\section*{Worked problem: flat-field bias of a GaN/AlN superlattice detector}

\subsection*{Statement}

An ultraviolet photodetector absorbs light in the GaN wells of a GaN/AlN superlattice. The stack has 10 wells of thickness $L_w=2$ nm. AlN barriers of thickness $L_b=1$ nm separate the wells and also bound the stack at both ends, so that there are 11 barriers. The stack lies between contact A at its lower end and contact B at its upper end. Both contacts are n-type GaN with equal doping and equal temperature.

The $z$ axis points along the crystal's $c$ axis, from A to B. Fields $F$ and polarisations $P$ are components along $+z$. The voltage $V$ is that of contact A relative to contact B.

The following data and premises apply.
\begin{itemize}
\item The static relative permittivities along $c$ are $\kappa_w=10.4$ for GaN (compiled value, Ioffe Institute) and $\kappa_b=9.21$ for AlN (compiled value, Feneberg 2013). These bulk values are assigned to the thin layers.
\item The polarisations at zero field, spontaneous and piezoelectric parts together, are assumed to be $P_w=-0.03$ C/m$^2$ in all GaN, contacts included, and $P_b=-0.09$ C/m$^2$ in AlN. They do not depend on bias.
\item The stack is fully depleted: it holds no free, dopant or trapped charge, either in the layers or at their interfaces.
\item The potential drop inside the contacts is neglected.
\item The vacuum permittivity is $\varepsilon_0=$ 8.854 × 10⁻¹² C/(V m).
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the field in an absorbing layer of a general depleted stack, and the voltage $V_0$ at which this field vanishes.
\item[(b)] Calculate $V_0$ for the superlattice.
\item[(c)] Find the fields in the wells and barriers at 0, 5 and 10 V, and the direction in which electrons drift in the wells.
\item[(d)] Find the voltage that gives a well field of $+0.03$ V/nm.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) General stack.}
Let layer $j$ have thickness $L_j$, absolute permittivity $\varepsilon_j=\varepsilon_0\kappa_j$ and zero-field polarisation $P_j$. The electric displacement in it is
\begin{equation}
D=\varepsilon_jF_j+P_j .
\end{equation}
Gauss's law without free charge makes $D$ the same in every layer. Hence each $F_j$ is uniform within its layer, and
\begin{equation}
F_j=\frac{D-P_j}{\varepsilon_j}.
\end{equation}

The two contacts have the same separation between conduction-band edge and Fermi level. The difference of their Fermi levels therefore equals the difference of their electrostatic energies, and the applied voltage equals the electrostatic drop:
\begin{equation}
V=\phi_A-\phi_B=\sum_jF_jL_j
 =D\sum_j\frac{L_j}{\varepsilon_j}-\sum_j\frac{P_jL_j}{\varepsilon_j}.
\end{equation}

For the absorber, $j=a$, the displacement is $D=P_a+\varepsilon_aF_a$. Substitution gives
\begin{equation}
V=\varepsilon_aF_a\sum_j\frac{L_j}{\varepsilon_j}
 +\sum_j\frac{(P_a-P_j)L_j}{\varepsilon_j},
\end{equation}
and therefore
\begin{equation}
F_a=\frac{V-V_0}{\varepsilon_a\sum_jL_j/\varepsilon_j},
\qquad
V_0=\sum_j\frac{(P_a-P_j)L_j}{\varepsilon_j}.
\end{equation}

The denominator is a positive length, so $F_a$ has the sign of $V-V_0$. Electrons feel the force $-eF_a$ and holes the force $+eF_a$, where $e>0$ is the elementary charge. Both drift directions in the absorber reverse as $V$ passes through $V_0$.

\paragraph{(b) Flat-field voltage.}
Take the wells as absorber. Their own terms in $V_0$ vanish because $P_a=P_w$. With $N$ wells and $N+1$ barriers,
\begin{equation}
V_0=(N+1)L_b\,\frac{P_w-P_b}{\varepsilon_0\kappa_b}.
\end{equation}
The polarisation difference is $P_w-P_b=0.060$ C/m$^2$. Division by $\varepsilon_0\kappa_b$ gives the barrier field at flat wells,
\begin{equation}
\frac{P_w-P_b}{\varepsilon_0\kappa_b}=0.736\ \mathrm{V/nm}.
\end{equation}
The total barrier thickness is 11 nm, so
\begin{equation}
V_0=11\ \mathrm{nm}\times 0.736\ \mathrm{V/nm}
 =8.09\ \mathrm{V}.
\end{equation}
The whole drop then lies across the barriers. Neither the thickness nor the permittivity of the wells enters $V_0$.

The neglected drop in the contacts does not alter this value. Deep in contact A the field is zero and $D=P_w$. Gauss's law then gives the free charge per area at its edge as
\begin{equation}
\sigma_A=D-P_w=\varepsilon_0\kappa_wF_w ,
\end{equation}
and contact B carries $-\sigma_A$. At $F_w=0$ both charges vanish. The contacts can then be neutral and free of field right up to the stack, with no potential drop inside them.

\paragraph{(c) Fields under bias.}
For the superlattice the denominator of $F_a$ becomes
\begin{equation}
\ell=NL_w+(N+1)L_b\frac{\kappa_w}{\kappa_b}
 =20.0\ \mathrm{nm}+12.4\ \mathrm{nm}
 =32.4\ \mathrm{nm}.
\end{equation}
The well field follows from $V$, and continuity of $D$ then gives the barrier field:
\begin{equation}
F_w=\frac{V-V_0}{\ell},
\qquad
F_b=\frac{\kappa_w}{\kappa_b}F_w+\frac{P_w-P_b}{\varepsilon_0\kappa_b}.
\end{equation}
At zero bias, for example,
\begin{equation}
F_w=-\frac{8.09\ \mathrm{V}}{32.4\ \mathrm{nm}}
 =-0.250\ \mathrm{V/nm}.
\end{equation}
The three voltages give

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $F_w$ (V/nm) & $F_b$ (V/nm) & electron drift in wells\\
\hline
0 & $-0.250$ & $0.454$ & $+z$, towards B\\
5 & $-0.0954$ & $0.628$ & $+z$, towards B\\
10 & $0.0588$ & $0.802$ & $-z$, towards A\\
\hline
\end{tabular}
\end{center}

Holes drift the opposite way in each case. The drops at 10 V provide a check:
\begin{equation}
NL_wF_w+(N+1)L_bF_b
 =1.18\ \mathrm{V}+8.82\ \mathrm{V}
 =10\ \mathrm{V}.
\end{equation}

At 5 V the field averaged over the stack is positive, since $V>0$, yet the well field is negative. This holds throughout $0<V<V_0$: carriers in the wells are driven against the direction that the average field would give. The reversal at $V_0$ thus concerns drift inside the absorber. The total potential drop keeps its sign there, and the sign of a steady current through the barriers does not follow from $F_w$ alone.

The field $F$ in the wells, in the barriers and averaged over the stack is plotted against the voltage $V$, for 10 wells of 2 nm and 11 barriers of 1 nm with the assumed polarisations $P_w=-0.03$ C/m$^2$ and $P_b=-0.09$ C/m$^2$. Between $V=0$ and $V_0=8.09$ V the well field is negative while the average field is positive; above $V_0$ both are positive. The barrier field stays positive over the whole range shown.

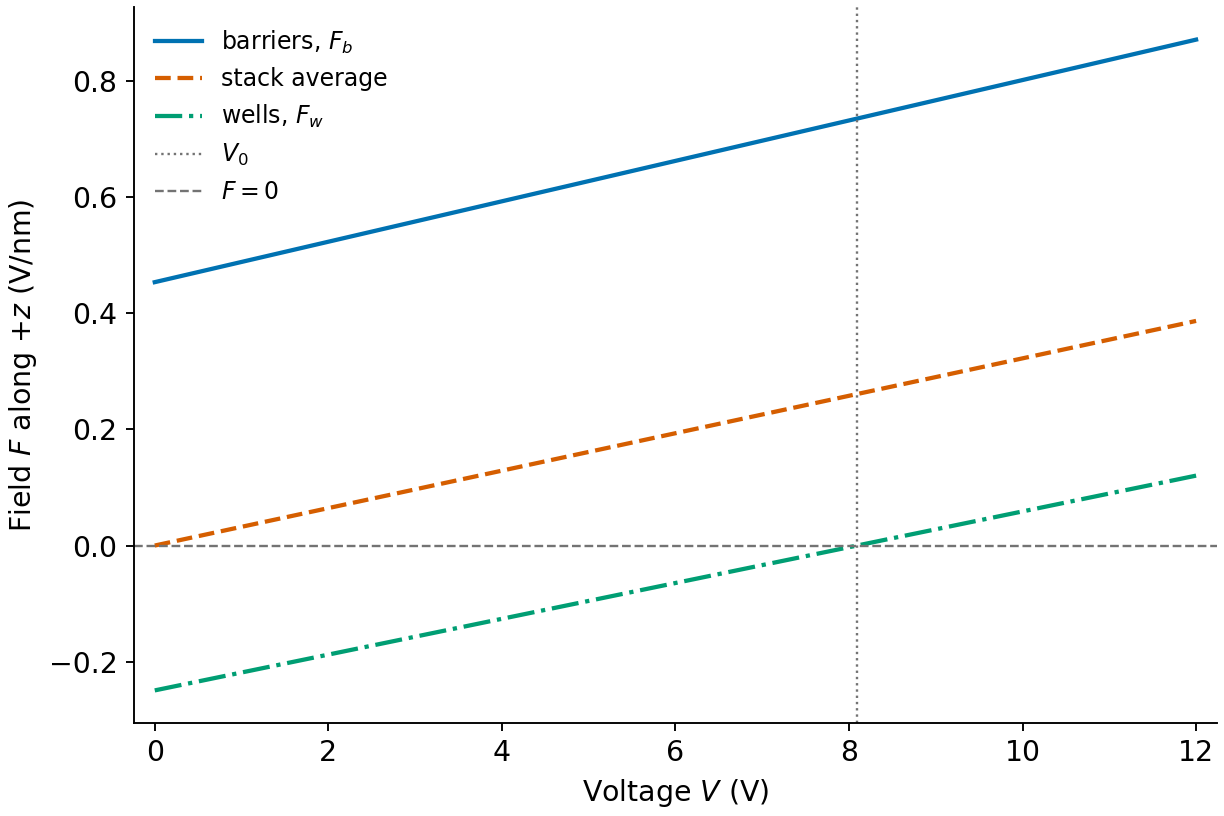

\paragraph{(d) Voltage for a chosen well field.}
Solving $F_w=(V-V_0)/\ell$ for the voltage gives
\begin{equation}
V=V_0+\ell F_w
 =8.09\ \mathrm{V}
 +32.4\ \mathrm{nm}\times 0.03\ \mathrm{V/nm}
 =9.07\ \mathrm{V}.
\end{equation}
Of this voltage, 8.09 V compensates the polarisation difference, and the remaining 0.973 V produces the collecting field in the wells together with the matching increase of the barrier field. These voltages belong to the model with the assumed polarisations. At fixed layer thicknesses and permittivities, $V_0$ is proportional to $P_w-P_b$, whereas $\ell$ does not depend on the polarisations.